Fine structure of an ns np triplet from one orbital transition: a wrong average and its repair

A spin-free linear-response calculation gives one energy for the triplet of an s → p excitation. Spin-orbit coupling splits this triplet into three levels with total angular momentum J = 0, 1 and 2, and these have to be placed on the energy axis. The attempt in section 2 is wrong. It averages the levels without weighting them by their numbers of states and so puts each of them too high by one third of the spin-orbit constant.

1. The model and its conventions

The reference state is a spherical closed shell, ns², and excitation energies are measured from it. One electron is promoted from ns to np while the core and the orbitals stay fixed. The p electron has three orbital states, m = −1, 0, +1, and each of the two unpaired electrons has two spin states. This makes 12 states: a triplet ³P with nine and a singlet ¹P with three.

The spin-free energies come from time-dependent density functional theory in the Tamm–Dancoff approximation, which keeps the couplings among excitations and drops those to de-excitations. The exchange-correlation kernel is taken to be independent of frequency and invariant under spin rotations.

Let Δε be the difference between the p and s orbital energies. For a real p orbital, let K be the Coulomb self-interaction integral of the product of the s and p orbitals. Let F↑↑ and F↑↓ be the corresponding integrals of the kernel for equal and opposite spins. The two spin-conserving excitations, ↑ → ↑ and ↓ → ↓, form a 2 × 2 response matrix with diagonal elements Δε + K + F↑↑ and off-diagonal elements K + F↑↓. Its symmetric eigenvector is the singlet and its antisymmetric eigenvector is the triplet, with energies

E_S = Δε + 2·K + F↑↑ + F↑↓,
E_T = Δε + F↑↑ − F↑↓.   (1)

By spin-rotation symmetry, the two spin-flip components of the triplet share the energy E_T. By spherical symmetry, the three p orbitals give the same energies. The singlet-triplet gap G = E_S − E_T is taken to be positive.

Angular momenta are measured in units of ħ, with Condon–Shortley phases. The s electron has no orbital angular momentum, so the total orbital angular momentum L is that of the p electron. Write s₁ for the spin of the p electron, s₂ for that of the s electron, and S = s₁ + s₂. Spin-orbit coupling is added within the 12 states as the one-electron operator

H_SO = ζ L·s₁,   (2)

where ζ > 0 is the spin-orbit constant of the p orbital, an energy. This operator conserves parity, so it does not couple the odd-parity excited states to the even-parity reference state.

"First order" means first order in ζ/G. The triplet levels are called E₀, E₁ and E₂, with J as the index.

2. The wrong attempt

The plan is to find the spacings of the levels first and then to fix their common offset with a centre-of-gravity rule.

Within the triplet, the spin of the p electron acts as half of the total spin, so H_SO acts as (ζ/2) L·S. For L = S = 1, the value of L·S is [J(J + 1) − 4]/2, which rises by J in going from J − 1 to J. The intervals are therefore ζ/2 and ζ. With x as the unknown energy of the lowest level,

E₀ = x,   E₁ = x + ζ/2,   E₂ = x + 3ζ/2.   (W1)

Each term of H_SO contains a component of L, and each component of L has zero trace over the three p orbitals. The perturbation thus has zero trace over the triplet, and at first order

centre of the triplet = E_T.   (W2)

There are three levels, so the attempt adds them and divides by three:

centre of the triplet = (E₀ + E₁ + E₂)/3 = x + 2ζ/3.   (W3)

Together, (W2) and (W3) give x = E_T − 2ζ/3. The wrong answer, marked with primes, is

E₀′ = E_T − 2ζ/3,   E₁′ = E_T − ζ/6,   E₂′ = E_T + 5ζ/6.   (W4)

3. The symptom

The levels (W4) have the right order, the right total span of 3ζ/2 and the right interval ratio of 2 to 1. A test built on level differences cannot reveal a common offset, so the test has to involve a position.

Consider the p electron by itself, with total angular momentum j = 1/2 or 3/2. Then

L·s₁ = [j(j + 1) − 2 − 3/4]/2,

which is −1 for j = 1/2 and +1/2 for j = 3/2. The eigenvalues of H_SO are therefore −ζ and +ζ/2. A first-order shift is an expectation value of H_SO, and an expectation value lies between the smallest and largest eigenvalues. No first-order shift can exceed +ζ/2.

The attempt shifts the J = 2 level by +5ζ/6. This is more energy than the operator can supply, and it gives the error away.

A single state shows what the shift should be. Take m = +1 with both spins up, which is the J = 2 state with projection M = 2. In terms of raising and lowering operators,

L·s₁ = L_z s₁z + (L₊s₁₋ + L₋s₁₊)/2.   (3)

Both ladder terms give zero on this state, because neither the orbital projection nor the spin can be raised further. The first term gives 1 × 1/2. The state is an eigenstate of H_SO with shift +ζ/2, which is ζ/3 below the value in (W4).

The attempt also contradicts its own premise. Summing the shifts of (W4) over all nine states gives

1 × (−2ζ/3) + 3 × (−ζ/6) + 5 × (5ζ/6) = 3ζ,

whereas the trace that justified (W2) is zero.

4. The faulty line

The fault is in (W3). A trace is a sum over states, and a level J contains 2·J + 1 states, with M running from −J to J. The three levels hold 1, 3 and 5 states. The centre to which (W2) applies is therefore the weighted mean

C = (E₀ + 3E₁ + 5E₂)/9.   (4)

Line (W3) uses the plain mean P = (E₀ + E₁ + E₂)/3 in its place. That gives the J = 0 level a share of 1/3 instead of 1/9, and the J = 2 level a share of 1/3 instead of 5/9. The J = 1 level has a share of 1/3 in both means and drops out of their difference:

C − P = (2/9)(E₂ − E₀).   (5)

With a span of 3ζ/2, the plain mean lies ζ/3 below the weighted mean. Forcing the plain mean onto E_T lifts the whole pattern by that amount.

5. The mended derivation

Start by splitting the operator (2) into two parts:

H_SO = (ζ/2) L·S + (ζ/2) L·(s₁ − s₂).   (6)

Triplet spin functions are even under exchange of the two spins, and the singlet spin function is odd. The operator s₁ − s₂ is odd under this exchange, so it has no matrix elements between two triplet states or between two singlet states. The first part of (6) vanishes on the singlet, where S = 0. Thus the first part acts within the triplet, as the attempt claimed, and the second part connects triplet and singlet.

Squaring the vector sum of L and S gives

L·S = [J(J + 1) − L(L + 1) − S(S + 1)]/2.

With L = S = 1, the first-order shifts are

E_J − E_T = (ζ/4)[J(J + 1) − 4],   (7)

that is,

E₀ = E_T − ζ,   E₁ = E_T − ζ/2,   E₂ = E_T + ζ/2.

The intervals are E₂ − E₁ = ζ and E₁ − E₀ = ζ/2. Their ratio is 2 to 1, which is the Landé interval rule for this term. The weighted sum of the shifts is

1 × (−ζ) + 3 × (−ζ/2) + 5 × (ζ/2) = 0,

so the weighted centre is unshifted. The J = 2 level agrees with the state examined in section 3, and all three shifts lie within the allowed range from −ζ to +ζ/2.

The route of the attempt gives the same result once its faulty line is replaced. Inserting (W1) into (4) gives

C = [x + 3(x + ζ/2) + 5(x + 3ζ/2)]/9 = x + ζ.

Setting C = E_T gives x = E_T − ζ, in agreement with (7).

6. The coupling to the singlet

H_SO commutes with the total angular momentum, so it connects states of equal J and M, with matrix elements that do not depend on M. The singlet has J = 1. The values J = 0 and J = 2 each occur in one level of the model, so E₀ and E₂ from (7) remain eigenvalues of the full 12-state problem. The levels ³P₁ and ¹P₁ mix.

To find their coupling, take M = 1. Write the spin functions with the p electron first:

χ_S = (↑↓ − ↓↑)/√2,   χ₀ = (↑↓ + ↓↑)/√2,   χ₊ = ↑↑.

With |m⟩ for the p orbital, the two states are

|¹P₁⟩ = |+1⟩χ_S,
|³P₁⟩ = (|+1⟩χ₀ − |0⟩χ₊)/√2.

Apply (3) to the singlet. The first term turns χ_S into χ₀/2 and leaves the orbital unchanged. The term with L₊ gives zero. In the term with L₋, use L₋|+1⟩ = √2 |0⟩ and s₁₊χ_S = −χ₊/√2. The result is

L·s₁ |¹P₁⟩ = (|+1⟩χ₀ − |0⟩χ₊)/2 = |³P₁⟩/√2.

With these phases, the coupling is

⟨³P₁|H_SO|¹P₁⟩ = ζ/√2.   (8)

The J = 1 block therefore has diagonal elements E_T − ζ/2 and E_T + G, and off-diagonal elements ζ/√2. Let D = G + ζ/2 be the separation of the diagonal elements. The two eigenvalues are E_T − ζ/2 − δ and E_T + G + δ, where

δ = √(D²/4 + ζ²/2) − D/2.   (9)

This quantity is positive and satisfies δ(D + δ) = ζ²/2. It is therefore smaller than ζ²/(2·G), which is also its leading term for small ζ/G. The mixing is a second-order effect, and (7) is the first-order result as stated.

Lowering ³P₁ by δ changes the interval ratio to (ζ + δ)/(ζ/2 − δ). It also lowers each of the two means by δ/3:

C = E_T − δ/3,   P = E_T − ζ/3 − δ/3.   (10)

Their difference is still ζ/3, as (5) requires. Including the singlet cannot repair the wrong average.

7. The size of the error for a 5s5p model

Take a model with a 5s5p electron pair outside closed shells, the configuration of excited Sr or of an excited In⁺ ion in an implanter plasma. Its assumed parameters are E_T = 1.8 eV, G = 0.9 eV and ζ = 50 meV, so that ζ/G = 0.0556. All numbers below belong to this model and are not data for either species.

The first-order levels from (7), beside the wrong ones from (W4), are:

J = 0, one state: correct 1.7500 eV, wrong 1.7667 eV
J = 1, three states: correct 1.7750 eV, wrong 1.7917 eV
J = 2, five states: correct 1.8250 eV, wrong 1.8417 eV

Every wrong level is too high by ζ/3 = 16.7 meV. This is 0.93 percent of the triplet excitation energy, but it is 2/9 of the whole fine-structure span and 2/3 of the lower interval of 25 meV. The last two fractions do not depend on ζ, so weaker spin-orbit coupling does not reduce the error relative to the splitting. The symptom of section 3 appears as a J = 2 shift of 41.7 meV against an upper bound of 25 meV.

In terms of the vacuum wavelength λ = hc/E, with h the Planck constant and c the speed of light, the first-order J = 1 level corresponds to 698.5 nm. The wrong level corresponds to 692.0 nm, which is too short by 6.5 nm.

For comparison, (9) gives a singlet-induced lowering of δ = 1.35 meV. It changes the interval ratio from 2 to 2.17 and lowers the weighted centre by 0.450 meV. The averaging error is 12.4 times δ, so in this model the slip costs more than ten times as much as stopping at first order.

The error in the J = 1 level from each source, ζ/3 from the wrong average and δ from stopping at first order, is plotted against ζ on logarithmic axes, with G = 0.9 eV held fixed. For weak coupling δ follows its leading term ζ²/(2·G) while the averaging error is linear in ζ, so the slip dominates more strongly as ζ falls below the model's 50 meV. The two errors become equal only at ζ = 3G/2 = 1350 meV, far outside the range where first order applies.

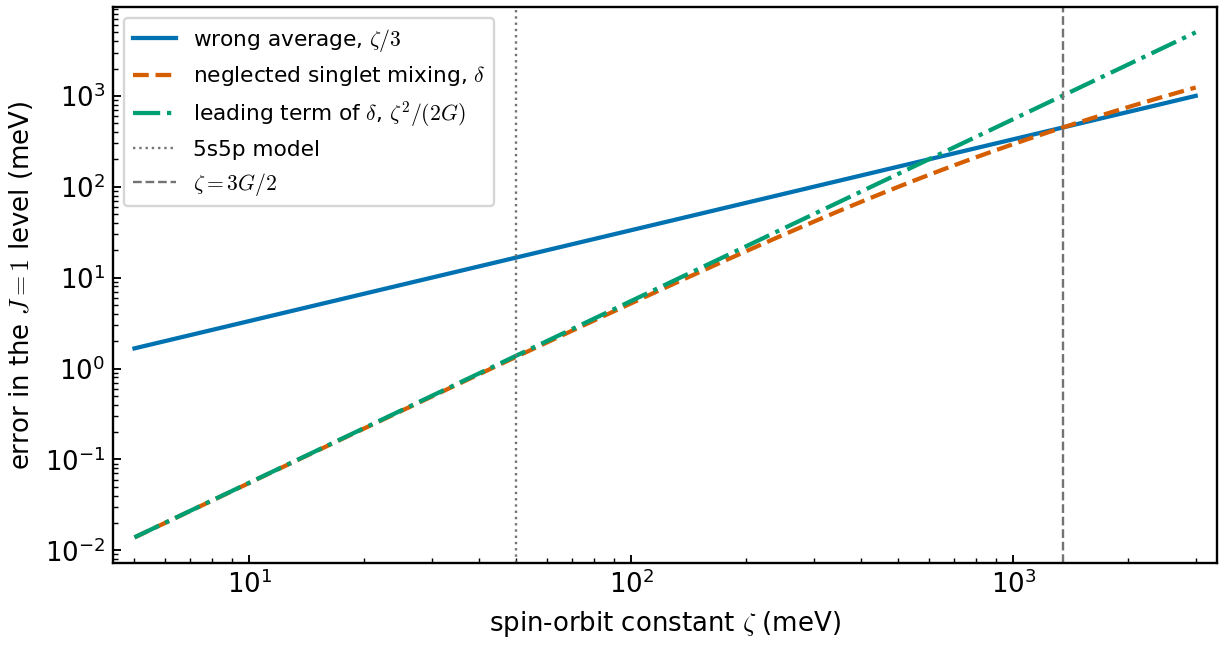

The same slip affects the reverse task of recovering the spin-free triplet energy from three given levels. Applied to the levels that include singlet mixing, the plain mean gives 1.7829 eV and the weighted mean gives 1.7996 eV. A response calculation that returned the model's true E_T would appear too high by 17.1 meV against the plain mean, and by 0.450 meV against the weighted mean.

This last remainder is the δ/3 of (10). It can be removed by using the two levels that do not mix. Solving E₀ = E_T − ζ and E₂ = E_T + ζ/2 gives

ζ = 2(E₂ − E₀)/3,   E_T = (E₀ + 2E₂)/3,

and these relations hold for any positive G within the 12-state model.